# Why does squaring the Dirac equation give $g=2$, and what is left of it at the critical field?

**Question**

The free Dirac equation squares to the Klein–Gordon equation. When I add an electromagnetic field, the components of the kinetic momentum stop commuting, and I lose track of the signs and the factors of $c$. How do I get the second-order equation in SI units, and how do I read $g=2$ from it?

I would also like to apply it to an electron in a magnetic field of 4.4 × 10⁹ T. There the cyclotron energy is about equal to the rest energy, so I cannot expand in their ratio. Does $g=2$ still mean anything in such a field?

**Answer**

The square contains a spin term, the product of two commutators: that of the gamma matrices and that of the kinetic momenta. Its coefficient gives $g=2$ at low energy, and in a uniform magnetic field of any strength it makes a spin flip cost as much energy as one orbital step.

**Premises and conventions.** One particle of mass $m>0$ and charge $q$ obeys the Dirac equation, minimally coupled to prescribed, smooth classical potentials $\phi$ and $\mathbf A$. The charge includes its sign, so the electron has $q=-e$ with $e>0$. Units are SI. The metric is $\eta^{\mu\nu}=\mathrm{diag}(1,-1,-1,-1)$, and

$$x^\mu=(ct,\mathbf x),\qquad \partial_\mu=(c^{-1}\partial_t,\nabla),\qquad A_\mu=(\phi/c,-\mathbf A).$$

Repeated indices are summed, Greek ones from 0 to 3 and Latin ones from 1 to 3. A Latin subscript on a three-vector labels its Cartesian component. The letter $E$ denotes the energy, and the fields are

$$\boldsymbol{\mathcal E}=-\nabla\phi-\partial_t\mathbf A,\qquad \mathbf B=\nabla\times\mathbf A .$$

The Pauli matrices obey $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k$. The $g$ factor is defined by writing the magnetic moment as $\boldsymbol\mu=g\,(q/2m)\,\mathbf S$, with spin $\mathbf S=\hbar\boldsymbol\sigma/2$ and energy $-\boldsymbol\mu\cdot\mathbf B$.

## Problem 1. The product of two gamma matrices

*Find the conditions under which $H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2$ squares to $c^2p^2+m^2c^4$. With $\gamma^0=\beta$ and $\gamma^i=\beta\alpha_i$, split $\gamma^\mu\gamma^\nu$ into its symmetric and antisymmetric parts.*

**Solution.** The components of $\mathbf p$ commute, so

$$H^2=\tfrac12c^2\{\alpha_i,\alpha_j\}\,p_ip_j+mc^3\{\alpha_i,\beta\}\,p_i+\beta^2m^2c^4 .$$

This equals $c^2p^2+m^2c^4$ for every $\mathbf p$ when

$$\{\alpha_i,\alpha_j\}=2\delta_{ij},\qquad \{\alpha_i,\beta\}=0,\qquad \beta^2=1 .$$

In terms of the gamma matrices these conditions read $\{\gamma^\mu,\gamma^\nu\}=2\eta^{\mu\nu}$. We use the Dirac representation, which satisfies them, and define the spin matrices $\Sigma_i$ alongside. In $2\times2$ blocks,

$$\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad \alpha_i=\begin{pmatrix}0&\sigma_i\\ \sigma_i&0\end{pmatrix},\qquad \Sigma_i=\begin{pmatrix}\sigma_i&0\\0&\sigma_i\end{pmatrix}.$$

Define $\sigma^{\mu\nu}=\tfrac i2[\gamma^\mu,\gamma^\nu]$. A product is half the anticommutator plus half the commutator, so

$$\gamma^\mu\gamma^\nu=\eta^{\mu\nu}-i\sigma^{\mu\nu}. \tag{1}$$

For the components we need $\gamma^0\gamma^i=\alpha_i$ and $\gamma^i\gamma^j=-\alpha_i\alpha_j=-\delta_{ij}-i\epsilon_{ijk}\Sigma_k$. Comparison with (1) gives

$$\sigma^{0i}=i\alpha_i,\qquad \sigma^{ij}=\epsilon_{ijk}\Sigma_k. \tag{2}$$

## Problem 2. Squaring in a field

*Let $D_\mu=\partial_\mu+(iq/\hbar)A_\mu$ and $\Pi_\mu=i\hbar D_\mu=i\hbar\partial_\mu-qA_\mu$. Derive a second-order equation from the Dirac equation*

$$(\gamma^\mu\Pi_\mu-mc)\,\psi=0. \tag{3}$$

**Solution.** In the commutator of two kinetic momenta, the terms in which a derivative acts on the wave function cancel. The terms in which it acts on the potential remain:

$$[\Pi_\mu,\Pi_\nu]=-i\hbar q\,(\partial_\mu A_\nu-\partial_\nu A_\mu)=-i\hbar q\,F_{\mu\nu}. \tag{4}$$

The gamma matrices are constant and commute with $\Pi_\mu$. Use (1), and note that the antisymmetric $\sigma^{\mu\nu}$ picks out the antisymmetric part of $\Pi_\mu\Pi_\nu$:

$$(\gamma^\mu\Pi_\mu)^2=\Pi^\mu\Pi_\mu-\frac i2\sigma^{\mu\nu}[\Pi_\mu,\Pi_\nu]=\Pi^\mu\Pi_\mu-\frac{q\hbar}{2}\sigma^{\mu\nu}F_{\mu\nu}.$$

Now apply $\gamma^\nu\Pi_\nu+mc$ to (3) from the left. The terms linear in $mc$ cancel, leaving

$$\left[\Pi^\mu\Pi_\mu-m^2c^2-\frac{q\hbar}{2}\sigma^{\mu\nu}F_{\mu\nu}\right]\psi=0. \tag{5}$$

Division by $-\hbar^2$ gives the **squared Dirac equation**,

$$\boxed{\left[D^\mu D_\mu+\frac{m^2c^2}{\hbar^2}+\frac{q}{2\hbar}\,\sigma^{\mu\nu}F_{\mu\nu}\right]\psi=0 .}$$

For $\hbar=c=1$ it reads $(D^2+m^2+\tfrac q2\sigma^{\mu\nu}F_{\mu\nu})\psi=0$. The first two terms form the Klein–Gordon operator, which acts on each spinor component in the same way. The third is the spin term, and its coefficient is fixed by (1) and (4) with no free parameter.

## Problem 3. The spin term in terms of the fields

*Express (5) through $\boldsymbol{\mathcal E}$ and $\mathbf B$, and specialise to stationary states in time-independent potentials.*

**Solution.** With $A_\mu=(\phi/c,-\mathbf A)$, the definition of $F_{\mu\nu}$ in (4) gives

$$F_{0i}=\frac{\mathcal E_i}{c},\qquad F_{ij}=-\epsilon_{ijk}B_k .$$

The index pairs $(0,i)$ and $(i,0)$ contribute equally to the contraction. With (2) and $\epsilon_{ijk}\epsilon_{ijl}=2\delta_{kl}$,

$$\sigma^{\mu\nu}F_{\mu\nu}=2\sigma^{0i}F_{0i}+\sigma^{ij}F_{ij}=\frac{2i}{c}\,\boldsymbol\alpha\cdot\boldsymbol{\mathcal E}-2\,\boldsymbol\Sigma\cdot\mathbf B .$$

Write $\Pi_\mu=(\Pi_0,-\boldsymbol\pi)$, where $\boldsymbol\pi=-i\hbar\nabla-q\mathbf A$. The spatial part of (4) becomes

$$[\pi_i,\pi_j]=i\hbar q\,\epsilon_{ijk}B_k. \tag{6}$$

For time-independent potentials and $\psi\propto e^{-iEt/\hbar}$, the operator $c\Pi_0$ acts as multiplication by $E-q\phi$. Multiplying (5) by $c^2$ then gives

$$\boxed{\left[(E-q\phi)^2-c^2\boldsymbol\pi^2-m^2c^4+q\hbar c^2\,\boldsymbol\Sigma\cdot\mathbf B-iq\hbar c\,\boldsymbol\alpha\cdot\boldsymbol{\mathcal E}\right]\psi=0 .} \tag{7}$$

The magnetic term is block diagonal. The electric term is off-diagonal and couples the upper pair of components to the lower pair.

## Problem 4. The solutions added by squaring

*Every solution of (3) solves (5). Find the other solutions of (5), and give the condition that selects the stationary Dirac solutions.*

**Solution.** Abbreviate $P=\gamma^\mu\Pi_\mu$, so that (5) is $(P^2-m^2c^2)\chi=0$. Since $m>0$, any solution can be split as

$$\chi=\chi_++\chi_-,\qquad \chi_\pm=\frac{mc\pm P}{2mc}\,\chi .$$

Then $(P\mp mc)\chi_\pm=\pm(P^2-m^2c^2)\chi/2mc=0$. Thus $\chi_+$ solves the Dirac equation, and $\chi_-$ solves it with the sign of the mass reversed.

The matrix $\gamma^5=i\gamma^0\gamma^1\gamma^2\gamma^3$ squares to 1 and anticommutes with each $\gamma^\mu$, hence with $P$. It therefore maps the two kinds of solution onto each other one to one. The squared equation contains two copies of the Dirac solutions, and a count of states has to remove one copy.

To remove it, keep the first-order relation between the components. Multiplying (3) by $c\beta$ gives $(E-q\phi)\psi=(c\,\boldsymbol\alpha\cdot\boldsymbol\pi+\beta mc^2)\psi$. Let $u$ and $v$ be the upper and lower two-component spinors of $\psi$, and put

$$K=E-mc^2,\qquad W=K-q\phi .$$

The two block rows are

$$W u=c\,\boldsymbol\sigma\cdot\boldsymbol\pi\,v,\qquad (W+2mc^2)\,v=c\,\boldsymbol\sigma\cdot\boldsymbol\pi\,u. \tag{8}$$

We take $W+2mc^2>0$ throughout the region considered. The second equation then determines $v$ from $u$.

## Problem 5. The low-energy limit and $g=2$

*Obtain an equation for $u$ alone, take its nonrelativistic limit and read off $g$.*

**Solution.** Since $E-q\phi=W+mc^2$, we have $(E-q\phi)^2-m^2c^4=2mc^2W+W^2$. The upper block row of (7) is

$$\left[2mc^2W+W^2-c^2\boldsymbol\pi^2+q\hbar c^2\,\boldsymbol\sigma\cdot\mathbf B\right]u-iq\hbar c\,\boldsymbol\sigma\cdot\boldsymbol{\mathcal E}\,v=0 .$$

Insert $v$ from (8), divide by $2mc^2$ and solve for $Ku$:

$$Ku=\left[\frac{\boldsymbol\pi^2}{2m}+q\phi-\frac{q\hbar}{2m}\boldsymbol\sigma\cdot\mathbf B-\frac{W^2}{2mc^2}+\frac{iq\hbar}{2m}\,\frac{\boldsymbol\sigma\cdot\boldsymbol{\mathcal E}}{W+2mc^2}\,\boldsymbol\sigma\cdot\boldsymbol\pi\right]u. \tag{9}$$

No expansion has been made so far. Define the nonrelativistic limit as $c\to\infty$ at fixed $m$, $q$, $K$, $\phi$ and $\mathbf A$, with $u$ and its derivatives staying finite. The last two terms of (9) are of order $1/c^2$ and vanish in this limit. What remains is the Pauli equation $Ku=H_Pu$, with

$$H_P=\frac{\boldsymbol\pi^2}{2m}+q\phi-\frac{q\hbar}{2m}\,\boldsymbol\sigma\cdot\mathbf B. \tag{10}$$

By the definition of $g$, the spin energy is $-g\,(q\hbar/4m)\,\boldsymbol\sigma\cdot\mathbf B$. Comparison with (10) gives

$$\boxed{g=2 .}$$

For the electron the spin term is $+\mu_B\,\boldsymbol\sigma\cdot\mathbf B$, where $\mu_B=e\hbar/2m$, so the spin antiparallel to the field has the lower energy.

The electric term contributes at the next order. Replace its denominator by $2mc^2$ and use

$$(\boldsymbol\sigma\cdot\boldsymbol{\mathcal E})(\boldsymbol\sigma\cdot\boldsymbol\pi)=\boldsymbol{\mathcal E}\cdot\boldsymbol\pi+i\boldsymbol\sigma\cdot(\boldsymbol{\mathcal E}\times\boldsymbol\pi).$$

Its spin-dependent part is then the spin–orbit coupling $-(q\hbar/4m^2c^2)\,\boldsymbol\sigma\cdot(\boldsymbol{\mathcal E}\times\boldsymbol\pi)$.

## Problem 6. A static magnetic field of any strength

*Set $\phi=0$. Relate the positive Dirac energies to the eigenvalues $K_P$ of $H_P$, and find the share of the norm carried by $v$.*

**Solution.** With $\boldsymbol{\mathcal E}=0$, equation (7) is block diagonal, and its upper block is

$$(E^2-m^2c^4)\,u=2mc^2H_P\,u .$$

The product rule for the Pauli matrices and the commutator (6) give

$$(\boldsymbol\sigma\cdot\boldsymbol\pi)^2=\boldsymbol\pi^2+\tfrac i2\epsilon_{ijk}[\pi_i,\pi_j]\,\sigma_k=\boldsymbol\pi^2-q\hbar\,\boldsymbol\sigma\cdot\mathbf B=2mH_P .$$

So $2mH_P$ is the square of a Hermitian operator, and $K_P\ge0$. The positive energies are

$$E=\sqrt{m^2c^4+2mc^2K_P}. \tag{11}$$

Conversely, take any eigenfunction $u$ of $H_P$, with $E$ from (11), and define $v=c\,\boldsymbol\sigma\cdot\boldsymbol\pi\,u/(E+mc^2)$. Then

$$c\,\boldsymbol\sigma\cdot\boldsymbol\pi\,v=\frac{E^2-m^2c^4}{E+mc^2}\,u=Ku,$$

so both equations (8) hold. Positive-energy Dirac states and Pauli eigenfunctions thus correspond one to one, and the extra copy of Problem 4 is gone.

Inserting $E=mc^2+K$ in the square of (11) gives $K_P=K+K^2/2mc^2$. For $K>0$ the Pauli value therefore exceeds the Dirac value by the fraction

$$\frac{K_P-K}{K}=\frac{K}{2mc^2}. \tag{12}$$

The Hermiticity of $\boldsymbol\sigma\cdot\boldsymbol\pi$ also gives $\langle v|v\rangle=\langle u|u\rangle\,(E-mc^2)/(E+mc^2)$. The lower components carry the share

$$w=\frac{\langle v|v\rangle}{\langle u|u\rangle+\langle v|v\rangle}=\frac{E-mc^2}{2E}. \tag{13}$$

## Problem 7. An electron in a uniform field

*Find the levels for $q=-e$ and $\mathbf B=B\hat{\mathbf z}$ with $B>0$. Identify the property of the spectrum that expresses $g=2$.*

**Solution.** Choose $\mathbf A=(0,Bx,0)$. Then $p_y$ and $p_z$ are conserved; we fix their values and take norms per unit area of the $yz$ plane. Equation (6) gives $[\pi_x,\pi_y]=-i\hbar eB$, so the operator

$$a=\frac{\pi_x-i\pi_y}{\sqrt{2\hbar eB}}$$

obeys $[a,a^\dagger]=1$, and

$$\pi_x^2+\pi_y^2=\hbar eB\,(2a^\dagger a+1).$$

This is a harmonic oscillator, with $a^\dagger a=n=0,1,2,\dots$ Let $s=\pm1$ be the eigenvalue of $\sigma_z$ on $u$, and let $\omega_c=eB/m$. The eigenvalues of (10) are

$$K_P=\frac{p_z^2}{2m}+\hbar\omega_c\left(n+\frac12+\frac s2\right),$$

and (11) turns them into

$$E^2=m^2c^4+c^2p_z^2+e\hbar c^2B\,(2n+1+s). \tag{14}$$

The quantum numbers $n$ and $s$ enter through the integer $\nu=n+(1+s)/2$. At fixed $p_y$ and $p_z$, the level $\nu=0$ holds the single state $(n,s)=(0,-1)$. Each level with $\nu\ge1$ holds the two states $(\nu,-1)$ and $(\nu-1,+1)$.

To see where $g$ enters, multiply the magnetic spin term of (7) by $g/2$, with $g$ arbitrary. The bracket in (14) becomes $2n+1+gs/2$. A spin flip then changes $E^2$ by $g\,e\hbar c^2B$, and an orbital step changes it by $2e\hbar c^2B$, so

$$g=2\,\frac{E^2(n,+1)-E^2(n,-1)}{E^2(n+1,s)-E^2(n,s)}. \tag{15}$$

This expression for $g$ needs no low-energy limit. The value $g=2$ is equivalent to the degeneracy of $(n,+1)$ with $(n+1,-1)$. It is also equivalent to a level $(0,-1)$ that does not depend on $B$.

The first-order equation shows why the degeneracy arises. At $p_z=0$,

$$\boldsymbol\sigma\cdot\boldsymbol\pi=\sqrt{2\hbar eB}\begin{pmatrix}0&a\\a^\dagger&0\end{pmatrix}.$$

If $u$ is the state $(n,+1)$, then by (8) $v$ is proportional to the state $(n+1,-1)$. Both blocks of (7) contain the same operator and the same $E$, so these two states must have the same energy.

## Problem 8. The electron near the critical field

*Take $B$ = 4.4 × 10⁹ T and $p_z=0$.*

*(a) Compare $B$ with the critical field $B_c$, defined by $\hbar\omega_c=mc^2$.*

*(b) Find the four lowest positive-energy levels and compare them with the Pauli values. Below what field is the Pauli value of the first excitation energy too high by less than 1 %?*

*(c) Find the energy of a spin flip from the lowest level, and the value of $g$.*

**Solution.**

**(a)** The definition gives $B_c=m^2c^2/e\hbar$, which is 4.414 × 10⁹ T. The reduced field $b=B/B_c$ is 0.9968. The cyclotron energy $\hbar\omega_c=b\,mc^2$ is 509.4 keV, against a rest energy of 511.0 keV. The spin term in (7) has the magnitude $e\hbar c^2B=b\,m^2c^4$, so at this field it is about as large as the mass term.

**(b)** Equation (14) and the Pauli eigenvalues become

$$E_\nu=mc^2\sqrt{1+2\nu b},\qquad K_P=\nu b\,mc^2 .$$

With $K=E_\nu-mc^2$ and $w$ from (13), the levels are:

| $\nu$ | States $(n,s)$ | $E_\nu/mc^2$ | $K$ (keV) | $K_P$ (keV) | $w$ |
|---|---|---|---|---|---|
| 0 | $(0,-1)$ | 1 | 0 | 0 | 0 |
| 1 | $(1,-1)$, $(0,+1)$ | 1.730 | 373 | 509 | 0.211 |
| 2 | $(2,-1)$, $(1,+1)$ | 2.233 | 630 | 1019 | 0.276 |
| 3 | $(3,-1)$, $(2,+1)$ | 2.642 | 839 | 1528 | 0.311 |

The lowest level stays at $mc^2$. In $E^2$, its orbital zero-point term $+b\,m^2c^4$ is cancelled by the spin term $-b\,m^2c^4$. With the spin term deleted, the lowest energy would be $mc^2\sqrt{1+b}$, which lies 211 keV above the rest energy.

The lowest level stays flat as the field grows, whereas without the spin term it would rise, as the plot of the energies above $mc^2$ at $p_z=0$ shows. The Dirac levels $\nu=1$ and $\nu=2$ start along the straight Pauli lines and bend well below them before $B$ reaches $B_c$. Each of these two curves belongs to both states $(\nu,-1)$ and $(\nu-1,+1)$ at every field, and this degeneracy expresses $g=2$.

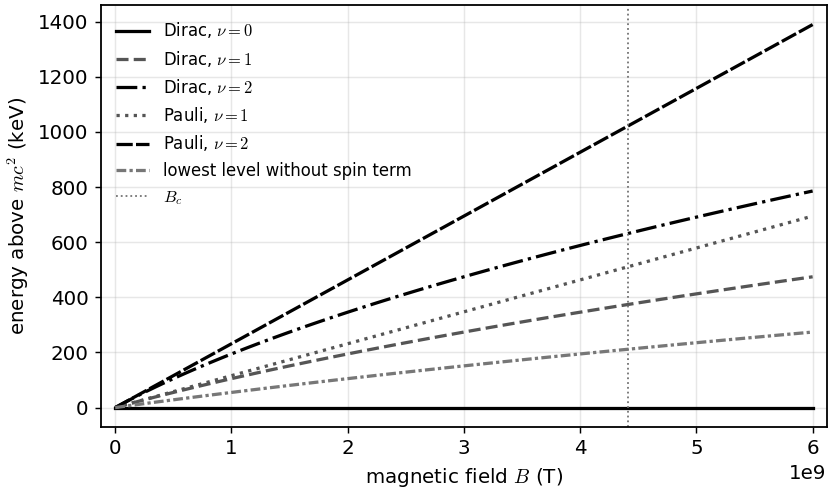

In the first excited level the lower components carry 21.1 % of the norm, and by (12) the Pauli value is too high by 36.5 %. That excess equals a chosen fraction $\delta$ when $K=2\delta\,mc^2$. Then $K_P=2\delta(1+\delta)\,mc^2$, which for $\nu=1$ means

$$B=2\delta(1+\delta)\,B_c .$$

The excess grows with $K$, and $K$ grows with $B$. It is therefore less than 1 % for fields below 8.92 × 10⁷ T.

**(c)** The spin flip $(0,-1)\to(0,+1)$ costs

$$\Delta E=mc^2\left(\sqrt{1+2b}-1\right),$$

which is 373 keV. Since $\mu_BB=b\,mc^2/2$,

$$\frac{\Delta E}{\mu_BB}=\frac{4}{1+\sqrt{1+2b}} .$$

This ratio tends to 2 as $b\to0$ and equals 1.47 at the given field. Its decrease comes from the square root in (11), which acts on spin and orbital energies alike: the orbital step $(0,-1)\to(1,-1)$ also costs 373 keV in place of $\hbar\omega_c$.

Both steps raise $E^2$ by the same amount, $2b\,m^2c^4$. At 4.4 × 10⁹ T, equation (15) therefore gives

$$g=2\cdot\frac{2b\,m^2c^4}{2b\,m^2c^4}=2 .$$